\section*{Premises and conventions}

For a Dirac electron in smooth fields, an expansion in powers of $\hbar$ splits the wave equation into three problems: a bundle of classical rays, the wave amplitude on that bundle, and a rotation of the spin along each ray. We carry out this Wentzel--Kramers--Brillouin (WKB) expansion from three premises.

\begin{enumerate}
\item A single particle of mass $m>0$ and charge $q$ obeys the Dirac equation in given classical potentials $\phi(\mathbf x,t)$ and $\mathbf A(\mathbf x,t)$, with no further coupling to the fields. The potentials are smooth and independent of $\hbar$.
\item The wave is a phase factor times a formal power series in $\hbar$,
\begin{equation}
\psi=a\,e^{iS/\hbar},\qquad a=a_0+\hbar a_1+\cdots .
\label{eq:ansatz}
\end{equation}
The real phase $S$ and the four-component columns $a_0\neq0,\ a_1,\dots$ are smooth functions of $\mathbf x$ and $t$ that do not depend on $\hbar$. ``Formal'' means that the equation is satisfied power by power.
\item We work in a region of space and time in which the rays, defined below as the flow lines that belong to $S$, do not cross. Points where neighbouring rays meet are called caustics and are excluded.
\end{enumerate}

Units are SI, and an electron has $q=-e$ with $e>0$. The fields are $\mathbf E=-\nabla\phi-\partial_t\mathbf A$ and $\mathbf B=\nabla\times\mathbf A$. Repeated Cartesian indices are summed, a dagger denotes the conjugate transpose, and a scalar added to a matrix is understood to multiply the unit matrix. The Dirac equation is
\begin{equation}
i\hbar\,\partial_t\psi=\left[c\,\boldsymbol\alpha\cdot(-i\hbar\nabla-q\mathbf A)+\beta mc^2+q\phi\right]\psi .
\label{eq:dirac}
\end{equation}
We use the standard representation, written in $2\times2$ blocks with the Pauli matrices $\sigma_j$:
\begin{equation}
\alpha_j=\begin{pmatrix}0&\sigma_j\\ \sigma_j&0\end{pmatrix},\qquad
\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.
\end{equation}
These four matrices are Hermitian and traceless, each squares to one, and any two different ones anticommute. The spin algebra that follows rests on the product rule for two ordinary vectors $\mathbf Y$ and $\mathbf Z$,
\begin{equation}
(\boldsymbol\sigma\cdot\mathbf Y)(\boldsymbol\sigma\cdot\mathbf Z)=\mathbf Y\cdot\mathbf Z+i\,\boldsymbol\sigma\cdot(\mathbf Y\times\mathbf Z).
\label{eq:pauli}
\end{equation}

\section*{Step 1: Sort the equation by powers of $\hbar$}

Each derivative in Eq.~\eqref{eq:dirac} acts either on the phase factor, where it cancels the $\hbar$ in front of it, or on the amplitude, where the $\hbar$ survives:
\begin{align}
i\hbar\,\partial_t\psi&=\left(-a\,\partial_tS+i\hbar\,\partial_ta\right)e^{iS/\hbar},\\
(-i\hbar\nabla-q\mathbf A)\psi&=\left(\mathbf p\,a-i\hbar\nabla a\right)e^{iS/\hbar}.
\end{align}
Here $\mathbf p=\nabla S-q\mathbf A$ is the kinetic momentum, an ordinary vector field. Define a matrix $K$ and a differential operator $D$ by
\begin{equation}
K=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2,\qquad D=\partial_t+c\,\boldsymbol\alpha\cdot\nabla .
\end{equation}
After the phase factor is divided out, the Dirac equation reads
\begin{equation}
(\partial_tS+q\phi+K)\,a=i\hbar\,Da .
\label{eq:amplitude}
\end{equation}
Inserting the series of Eq.~\eqref{eq:ansatz} and comparing the coefficients of $\hbar^0$ and $\hbar^1$ gives
\begin{align}
(\partial_tS+q\phi+K)\,a_0&=0,\label{eq:order0}\\
(\partial_tS+q\phi+K)\,a_1&=i\,Da_0 .\label{eq:order1}
\end{align}

\section*{Step 2: Order $\hbar^0$ gives the rays}

Equation~\eqref{eq:order0} says that $a_0$ is an eigenvector of $K$ with eigenvalue $-(\partial_tS+q\phi)$. When $K$ is squared, the cross terms cancel because the matrices anticommute, so
\begin{equation}
K^2=\varepsilon^2,\qquad \varepsilon=\sqrt{c^2p^2+m^2c^4}.
\end{equation}
The eigenvalues are therefore $+\varepsilon$ or $-\varepsilon$. Since $K$ is traceless, each occurs twice. They are separated by at least $2mc^2$, so a smooth solution stays on one branch. A nonzero $a_0$ thus requires one of the two relativistic Hamilton--Jacobi equations
\begin{equation}
\partial_tS+H_\pm(\mathbf x,\nabla S,t)=0,\qquad
H_\pm(\mathbf x,\mathbf P,t)=q\phi\pm\sqrt{c^2(\mathbf P-q\mathbf A)^2+m^2c^4},
\label{eq:hj}
\end{equation}
in which $\mathbf P$ is the canonical momentum.

From here on we take the upper, positive-energy branch, $\partial_tS+q\phi=-\varepsilon$. Its rays are the curves $\mathbf x(t)$ with velocity
\begin{equation}
\frac{d\mathbf x}{dt}=\mathbf v=\frac{\partial H_+}{\partial\mathbf P}=\frac{c^2\mathbf p}{\varepsilon}.
\end{equation}
With $\gamma=(1-v^2/c^2)^{-1/2}$ this means $\varepsilon=\gamma mc^2$ and $\mathbf p=\gamma m\mathbf v$. The rate of change of any quantity along a ray is $d/dt=\partial_t+\mathbf v\cdot\nabla$.

Two identities connect the derivatives of $\mathbf p$ with the fields. The first follows from the curl of $\mathbf p=\nabla S-q\mathbf A$, since a gradient has no curl. The second follows from the gradient of the Hamilton--Jacobi equation, with $\nabla\partial_tS=\partial_t\mathbf p+q\,\partial_t\mathbf A$:
\begin{equation}
\nabla\times\mathbf p=-q\mathbf B,\qquad \partial_t\mathbf p+\nabla\varepsilon=q\mathbf E .
\label{eq:identities}
\end{equation}
The chain rule and the expansion of a double cross product give $\nabla\varepsilon=v_j\nabla p_j=(\mathbf v\cdot\nabla)\mathbf p+\mathbf v\times(\nabla\times\mathbf p)$. Substitution in Eq.~\eqref{eq:identities} yields
\begin{equation}
\frac{d\mathbf p}{dt}=q\,(\mathbf E+\mathbf v\times\mathbf B).
\label{eq:lorentz}
\end{equation}
The rays are thus the classical orbits under the Lorentz force, and their equation contains no spin. The phase is obtained by integrating along them:
\begin{equation}
\frac{dS}{dt}=-\varepsilon-q\phi+\mathbf v\cdot(\mathbf p+q\mathbf A)=-\frac{mc^2}{\gamma}-q\phi+q\,\mathbf v\cdot\mathbf A .
\label{eq:phase}
\end{equation}

\section*{Step 3: Reduce four components to two}

The eigenvalue $+\varepsilon$ has a two-dimensional eigenspace, so order $\hbar^0$ leaves two complex numbers in $a_0$ undetermined. To display them, we collect two basis vectors as the columns of a $4\times2$ matrix,
\begin{equation}
V=f\begin{pmatrix}1\\ \boldsymbol\sigma\cdot\mathbf u\end{pmatrix},\qquad
\mathbf u=\frac{c\,\mathbf p}{N},\qquad f=\sqrt{\frac{N}{2\varepsilon}},\qquad N=\varepsilon+mc^2 .
\label{eq:V}
\end{equation}
From $c^2p^2=(\varepsilon-mc^2)N$ we obtain
\begin{equation}
c\,\mathbf p\cdot\mathbf u=\varepsilon-mc^2,\qquad f^2(1+u^2)=1,\qquad 2cf^2\mathbf u=\mathbf v .
\label{eq:scalars}
\end{equation}
By Eq.~\eqref{eq:pauli}, the upper block of $KV$ is $f(mc^2+c\,\mathbf p\cdot\mathbf u)=\varepsilon f$. The lower block is $f(N-mc^2)\,\boldsymbol\sigma\cdot\mathbf u=\varepsilon f\,\boldsymbol\sigma\cdot\mathbf u$. The same product rule gives $V^\dagger V=f^2(1+u^2)$ and $V^\dagger\alpha_jV=2f^2u_j$. Hence
\begin{equation}
KV=\varepsilon V,\qquad V^\dagger V=1,\qquad V^\dagger c\,\alpha_jV=v_j .
\label{eq:Vprops}
\end{equation}
The columns of $V$ are an orthonormal basis of the eigenspace, and the general solution of Eq.~\eqref{eq:order0} on this branch is
\begin{equation}
a_0=V\,b ,
\end{equation}
with a two-component spinor $b(\mathbf x,t)$.

The meaning of $b$ follows from the Lorentz transformation of Dirac spinors. The rotation-free boost from rest to momentum $\mathbf p$ acts as the matrix $(N+c\,\boldsymbol\alpha\cdot\mathbf p)/\sqrt{2mc^2N}$. Applied to a spinor at rest, with upper block $b$ and lower block zero, it gives $\sqrt\gamma\,Vb$. Up to normalisation, $b$ is therefore the spinor in the rest frame reached by that boost, and the unit vector
\begin{equation}
\mathbf s=\frac{b^\dagger\boldsymbol\sigma\,b}{b^\dagger b}
\label{eq:spin}
\end{equation}
is the rest-frame spin direction.

\section*{Step 4: Order $\hbar^1$ gives a solvability condition}

On the upper branch Eq.~\eqref{eq:order1} becomes
\begin{equation}
(K-\varepsilon)\,a_1=i\,Da_0 .
\end{equation}
The matrix on the left is singular, which restricts the right-hand side. Since $K$ is Hermitian, Eq.~\eqref{eq:Vprops} implies $V^\dagger(K-\varepsilon)=0$. Multiplying from the left by $V^\dagger$ therefore removes the unknown $a_1$ and leaves
\begin{equation}
V^\dagger D(Vb)=0 .
\label{eq:solvability}
\end{equation}

This necessary condition is also sufficient. If it holds, $Da_0$ is orthogonal to the eigenspace of $+\varepsilon$ and lies in that of $-\varepsilon$, where $K-\varepsilon$ acts as the number $-2\varepsilon$. Then
\begin{equation}
a_1=-\frac{i}{2\varepsilon}\,Da_0+V\,b_1
\end{equation}
solves Eq.~\eqref{eq:order1} for any two-component $b_1$. The sum $a_0+\hbar a_1$ satisfies Eq.~\eqref{eq:amplitude} up to the remainder $i\hbar^2Da_1$.

In Eq.~\eqref{eq:solvability} the derivatives act either on $b$ or on $V$. By Eq.~\eqref{eq:Vprops}, those acting on $b$ combine into $\partial_tb+\mathbf v\cdot\nabla b$, the derivative along a ray. The condition is thus an ordinary differential equation on each ray, the transport equation
\begin{equation}
\frac{db}{dt}+Mb=0,\qquad M=V^\dagger\partial_tV+c\,V^\dagger\alpha_j\partial_jV .
\label{eq:transport}
\end{equation}

\section*{Step 5: Evaluate the transport matrix}

Insert Eq.~\eqref{eq:V} into $M$ and apply Eq.~\eqref{eq:pauli}. The time derivative gives
\begin{align}
V^\dagger\partial_tV&=(1+u^2)\,f\,\partial_tf+f^2(\boldsymbol\sigma\cdot\mathbf u)(\boldsymbol\sigma\cdot\partial_t\mathbf u)\nonumber\\
&=\tfrac12\,\partial_t\!\left[f^2(1+u^2)\right]+if^2\,\boldsymbol\sigma\cdot(\mathbf u\times\partial_t\mathbf u).
\end{align}
The first term vanishes because the square bracket equals one. The space derivatives give
\begin{align}
c\,V^\dagger\alpha_j\partial_jV&=2cf\,\mathbf u\cdot\nabla f+cf^2\,\sigma_j\,(\boldsymbol\sigma\cdot\partial_j\mathbf u)\nonumber\\
&=c\,\nabla\cdot(f^2\mathbf u)+icf^2\,\boldsymbol\sigma\cdot(\nabla\times\mathbf u).
\end{align}
Here the first term equals $\tfrac12\nabla\cdot\mathbf v$ by Eq.~\eqref{eq:scalars}. Adding the two results splits $M$ into a real scalar and a traceless anti-Hermitian matrix:
\begin{equation}
M=\tfrac12\,\nabla\cdot\mathbf v+\tfrac i2\,\boldsymbol\sigma\cdot\boldsymbol\Omega,\qquad
\boldsymbol\Omega=2f^2\left(\mathbf u\times\partial_t\mathbf u+c\,\nabla\times\mathbf u\right).
\label{eq:M}
\end{equation}

It remains to express $\boldsymbol\Omega$ through the fields. In $\mathbf u\times\partial_t\mathbf u$ the derivative of $N$ drops out because $\mathbf p\times\mathbf p=0$. In the curl we use $\nabla N=\nabla\varepsilon$. This gives
\begin{equation}
\mathbf u\times\partial_t\mathbf u=\frac{c^2}{N^2}\,\mathbf p\times\partial_t\mathbf p,\qquad
c\,\nabla\times\mathbf u=\frac{c^2}{N}\,\nabla\times\mathbf p+\frac{c^2}{N^2}\,\mathbf p\times\nabla\varepsilon .
\end{equation}
With $2f^2=N/\varepsilon$, the sum becomes
\begin{equation}
\boldsymbol\Omega=\frac{c^2}{\varepsilon}\left[\nabla\times\mathbf p+\frac{\mathbf p\times(\partial_t\mathbf p+\nabla\varepsilon)}{N}\right].
\end{equation}
The derivatives appear in the two combinations of Eq.~\eqref{eq:identities}. Substituting these, together with $\varepsilon=\gamma mc^2$ and $\mathbf p/N=\gamma\mathbf v/[(\gamma+1)c^2]$, we find
\begin{equation}
\boldsymbol\Omega=-\frac{q}{\gamma m}\left[\mathbf B-\frac{\gamma}{\gamma+1}\,\frac{\mathbf v\times\mathbf E}{c^2}\right].
\label{eq:Omega}
\end{equation}
The second derivatives of $S$ have disappeared, so $\boldsymbol\Omega$ can be computed on one ray without knowledge of its neighbours.

\section*{Step 6: Separate amplitude and spin}

Label each ray by its starting point $\mathbf x_0$ at $t=0$. The matrix $X=\partial\mathbf x/\partial\mathbf x_0$ describes how a small bundle deforms, and $J=\det X$ is the ratio of its present volume to its initial volume. We have $J=1$ at the start and $J>0$ afterwards by the third premise. Differentiating $d\mathbf x/dt=\mathbf v$ with respect to $\mathbf x_0$ gives $dX/dt=(\partial\mathbf v/\partial\mathbf x)X$. Jacobi's formula for the derivative of a determinant then yields
\begin{equation}
\frac{dJ}{dt}=J\,\nabla\cdot\mathbf v,\qquad
\frac{d}{dt}J^{-1/2}=-\tfrac12(\nabla\cdot\mathbf v)\,J^{-1/2}.
\label{eq:J}
\end{equation}

The factor $J^{-1/2}$ can also be written in terms of the phase. Add $\mathbf Q\cdot\mathbf x$ to the initial phase, with a constant vector $\mathbf Q$, and let $S$ be the resulting solution. Differentiating Eq.~\eqref{eq:hj} with respect to $\mathbf Q$ gives $(\partial_t+\mathbf v\cdot\nabla)\,\partial S/\partial\mathbf Q=0$. So $\partial S/\partial\mathbf Q$ keeps its initial value $\mathbf x_0$ along each ray. One more derivative, with respect to $\mathbf x$, produces the inverse of $X$, and therefore
\begin{equation}
J^{-1/2}=\left[\det\frac{\partial^2S}{\partial Q_j\,\partial x_l}\right]^{1/2}_{\mathbf Q=0}.
\end{equation}
This is the Van Vleck amplitude.

Now put $b=J^{-1/2}\,U(t)\,b(\mathbf x_0,0)$, with a $2\times2$ matrix $U$. By Eq.~\eqref{eq:J}, the prefactor cancels the scalar part of Eq.~\eqref{eq:M}, and Eq.~\eqref{eq:transport} is solved by
\begin{equation}
\frac{dU}{dt}=-\frac i2\,(\boldsymbol\sigma\cdot\boldsymbol\Omega)\,U,\qquad U(0)=1 .
\label{eq:U}
\end{equation}
The matrix multiplying $U$ is anti-Hermitian, so $U^\dagger U$ stays equal to one. It is also traceless, so $\det U$ stays equal to one by Jacobi's formula. These two properties define the group SU(2). Under the three premises, the leading WKB wave on the positive-energy branch is
\begin{equation}
\psi_0(\mathbf x(t),t)=J^{-1/2}\;V(\mathbf p(t))\;U(t)\;b(\mathbf x_0,0)\;e^{iS/\hbar},
\label{eq:result}
\end{equation}
with the ray from Eq.~\eqref{eq:lorentz} and the phase from Eq.~\eqref{eq:phase}. Since $V$ and $U$ preserve the norm, the probability density $\psi_0^\dagger\psi_0$ varies as $1/J$. The probability carried by a bundle of rays is therefore constant.

\section*{Step 7: The spin obeys the BMT equation with $g=2$}

The factor $J^{-1/2}$ cancels in Eq.~\eqref{eq:spin}, so $\mathbf s$ changes through $U$. By Eq.~\eqref{eq:U}, $ds_j/dt$ is the expectation value of the commutator $\tfrac i2[\boldsymbol\sigma\cdot\boldsymbol\Omega,\sigma_j]$. Equation~\eqref{eq:pauli} reduces this commutator to $(\boldsymbol\Omega\times\boldsymbol\sigma)_j$, so that
\begin{equation}
\frac{d\mathbf s}{dt}=\boldsymbol\Omega\times\mathbf s .
\label{eq:precession}
\end{equation}
The spin precesses in the right-handed sense about $\boldsymbol\Omega$ at the angular rate $|\boldsymbol\Omega|$.

The Bargmann--Michel--Telegdi (BMT) equation describes a classical spin on a Lorentz-force orbit, with a magnetic moment equal to $gq/(2m)$ times the spin angular momentum. For the rest-frame spin, with laboratory time and laboratory fields, it has the form of Eq.~\eqref{eq:precession} with the precession vector
\begin{equation}
\boldsymbol\Omega_g=-\frac{q}{\gamma m}\left[(1+G\gamma)\,\mathbf B-\frac{G\gamma^2}{\gamma+1}\,\frac{(\mathbf v\cdot\mathbf B)\,\mathbf v}{c^2}-\left(G\gamma+\frac{\gamma}{\gamma+1}\right)\frac{\mathbf v\times\mathbf E}{c^2}\right],
\end{equation}
where $G=g/2-1$. For $G=0$ this coincides term by term with Eq.~\eqref{eq:Omega}. For a particle at rest it reduces to $-gq\mathbf B/(2m)$, so no other value of $g$ agrees. The solvability condition thus transports the spin by the BMT equation with $g=2$.

Equation~\eqref{eq:U} is also a two-level Schr\"odinger equation with the Hamiltonian $\tfrac\hbar2\,\boldsymbol\sigma\cdot\boldsymbol\Omega$. To first order in $v/c$ we may set $\gamma=1$, and this Hamiltonian becomes
\begin{equation}
-\frac{q\hbar}{2m}\,\boldsymbol\sigma\cdot\mathbf B+\frac{q\hbar}{4m^2c^2}\,\boldsymbol\sigma\cdot(\mathbf p\times\mathbf E),
\end{equation}
the sum of the Zeeman and spin--orbit couplings evaluated on the ray.

In a static magnetic field with $\mathbf E=0$, the force is perpendicular to the velocity, so $p$ and $\gamma$ are constant. Equations~\eqref{eq:lorentz} and \eqref{eq:Omega} then give
\begin{equation}
\boldsymbol\Omega=-\frac{q\mathbf B}{\gamma m},\qquad \frac{d\mathbf p}{dt}=\boldsymbol\Omega\times\mathbf p .
\label{eq:magnetic}
\end{equation}
Spin and momentum undergo the same rotation, and the angle between them is conserved along every ray.

\section*{Illustration: 200 keV electrons in a round magnetic lens}

Consider a model lens for an electron-beam column. Its field is static and rotationally symmetric about the $z$ axis, with no azimuthal component, and $\phi=0$. On the axis we assume the bell-shaped profile
\begin{equation}
B_z=B_{\mathrm a}(z)=\frac{B_0}{1+z^2/\ell^2},
\end{equation}
with an assumed peak field $B_0=1.0$ T and an assumed half width $\ell=2.0$ mm. All lens results below belong to this model. Positive angles are right-handed about $+z$.

A plane wave with spinor $b_{\mathrm{in}}$ arrives from $z\to-\infty$, travelling along $+z$, and the starting points of the rays are taken in that limit. The kinetic energy $\varepsilon-mc^2=200$ keV gives $\gamma=1.391$, $v/c=0.695$ and $pc=494.4$ keV. If lengths are measured in units of $\ell$, times in units of $\ell/c$ and momenta in units of $p$, then $\hbar$ enters Eq.~\eqref{eq:dirac} as $\hbar/(p\ell)$. The expansion parameter is thus the ratio of the reduced wavelength $\hbar/p=0.399$ pm to the half width of the lens.

\subsection*{Rays}

Write $w=x+iy$, let a prime denote $d/dz$, and keep terms of first order in $w$ and $w'$. To this order $\nabla\cdot\mathbf B=0$ gives $B_x+iB_y=-B_{\mathrm a}'w/2$, while $p_z=p$, $p_x+ip_y=pw'$ and $d/dt=v\,d/dz$. With $q=-e$, the transverse part of Eq.~\eqref{eq:magnetic} becomes
\begin{equation}
w''=2i\kappa\,w'+i\kappa'w,\qquad \kappa(z)=\frac{eB_{\mathrm a}(z)}{2p}.
\end{equation}
For a ray entering at $w_0$, set $w=w_0\,\rho(z)\,e^{i\theta(z)}$ with real $\rho$ and $\theta$. Choosing $\theta'=\kappa$ cancels the imaginary terms and leaves
\begin{equation}
\rho''+\kappa^2\rho=0 .
\label{eq:paraxial}
\end{equation}
The pattern of rays in the plane $z$ is thus the incident pattern scaled by $\rho$ and rotated by $\theta$.

To solve Eq.~\eqref{eq:paraxial}, substitute $z=-\ell\cot\xi$ with $0<\xi<\pi$. Then $d\xi/dz=\sin^2\xi/\ell$ and $\kappa=(k/\ell)\sin^2\xi$, where
\begin{equation}
k=\frac{eB_0\ell}{2p}=0.606.
\end{equation}
Writing $\rho=\eta(\xi)/\sin\xi$ gives $\rho''=(\sin^3\xi/\ell^2)(d^2\eta/d\xi^2+\eta)$. Hence $d^2\eta/d\xi^2+\nu^2\eta=0$, with $\nu=\sqrt{1+k^2}=1.170$. The incident plane wave requires $\rho\to1$, $\rho'\to0$ and $\theta\to0$ as $\xi\to0$, which selects
\begin{equation}
\rho=\frac{\sin\nu\xi}{\nu\sin\xi},\qquad
\rho'=\frac1\ell\left(\cos\nu\xi\,\sin\xi-\frac{\sin\nu\xi\,\cos\xi}{\nu}\right),\qquad \theta=k\xi .
\end{equation}

\subsection*{Amplitude}

The cross section of a thin bundle around the axis scales as $\rho^2$. Its length does not change, because all its electrons have the same speed. On the axis, therefore, $J=\rho^2$ and the Van Vleck amplitude is $1/\rho$. The first zero of $\rho$ lies at $\xi=\pi/\nu$, that is, at the focus
\begin{equation}
z_{\mathrm F}=-\ell\cot(\pi/\nu)=4.08\ \mathrm{mm}.
\end{equation}
This point is a caustic, so the third premise restricts Eq.~\eqref{eq:result} to $z<z_{\mathrm F}$.

The plot below shows the relative bundle radius $\rho$ and the amplitude $1/\rho$ along the axis, together with the field profile, for 200 keV electrons with $B_0=1.0$ T and $\ell=2.0$ mm. The bundle is bent mainly where the field is strong, and behind the lens its radius falls almost linearly. The amplitude therefore rises ever more steeply, and it would diverge at the focus $z_{\mathrm F}/\ell=2.04$, which lies beyond the right edge of the plot.

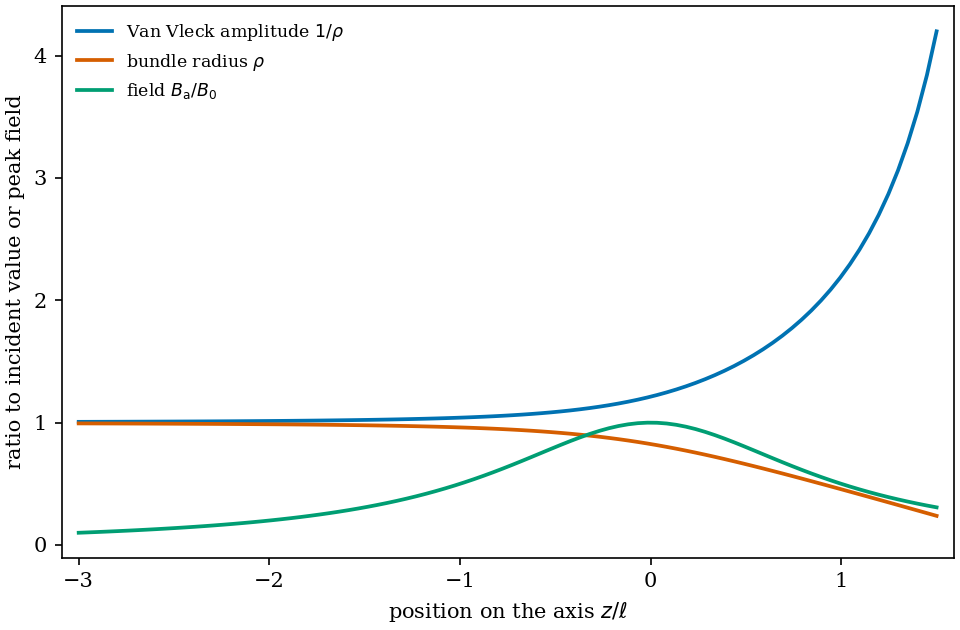

\subsection*{Spin}

On the axis $\boldsymbol\Omega$ points along $+z$ and has the magnitude $eB_{\mathrm a}/(\gamma m)$. The matrices $\boldsymbol\sigma\cdot\boldsymbol\Omega$ at different times then commute, and Eq.~\eqref{eq:U} integrates to
\begin{equation}
U=\exp\!\left(-\tfrac i2\,\Theta\,\sigma_z\right),\qquad
\Theta=\int_{-\infty}^{z}\frac{eB_{\mathrm a}(\bar z)}{\gamma mv}\,d\bar z=\int_{-\infty}^{z}2\kappa(\bar z)\,d\bar z=2\theta .
\end{equation}
The spin turns about the axis through twice the rotation angle of the ray pattern. Neither the beam energy nor the shape of the profile enters this ratio. We choose an azimuthal vector potential, which vanishes on the axis, so that $S=pz-\varepsilon t$ there up to a constant. Equation~\eqref{eq:result} on the axis is then
\begin{equation}
\psi_0=\frac1\rho\,V\begin{pmatrix}e^{-ik\xi}&0\\0&e^{ik\xi}\end{pmatrix}b_{\mathrm{in}}\;e^{i(pz-\varepsilon t)/\hbar}.
\end{equation}

The table evaluates these results in three planes, all upstream of the focus.

\begin{center}
\begin{tabular}{cccccc}
\hline
$z/\ell$ & $\xi$ & $\rho$ & amplitude $1/\rho$ & $\theta$ (degrees) & $\Theta$ (degrees)\\
\hline
$-1$ & $\pi/4$ & 0.961 & 1.041 & 27.3 & 54.6\\
$0$ & $\pi/2$ & 0.825 & 1.212 & 54.6 & 109.2\\
$1$ & $3\pi/4$ & 0.455 & 2.196 & 81.9 & 163.7\\
\hline
\end{tabular}
\end{center}

In the plane $z=\ell$ the probability density on the axis is $1/\rho^2=4.82$ times its incident value, for any incident spin. An axial electron that enters with its spin along $+x$ arrives there with
\begin{equation}
\mathbf s=(\cos\Theta,\ \sin\Theta,\ 0)=(-0.960,\ 0.280,\ 0).
\end{equation}
An electron that enters with its spin along its momentum keeps the two parallel, by Eqs.~\eqref{eq:precession} and \eqref{eq:magnetic}. To first order in $w_0$, its spin is therefore inclined to the axis by the slope of its ray,
\begin{equation}
|w'|=|w_0|\sqrt{\rho'^2+\kappa^2\rho^2}.
\end{equation}
For a ray entering 0.02 mm from the axis, this inclination in the plane $z=\ell$ is 4.49 mrad.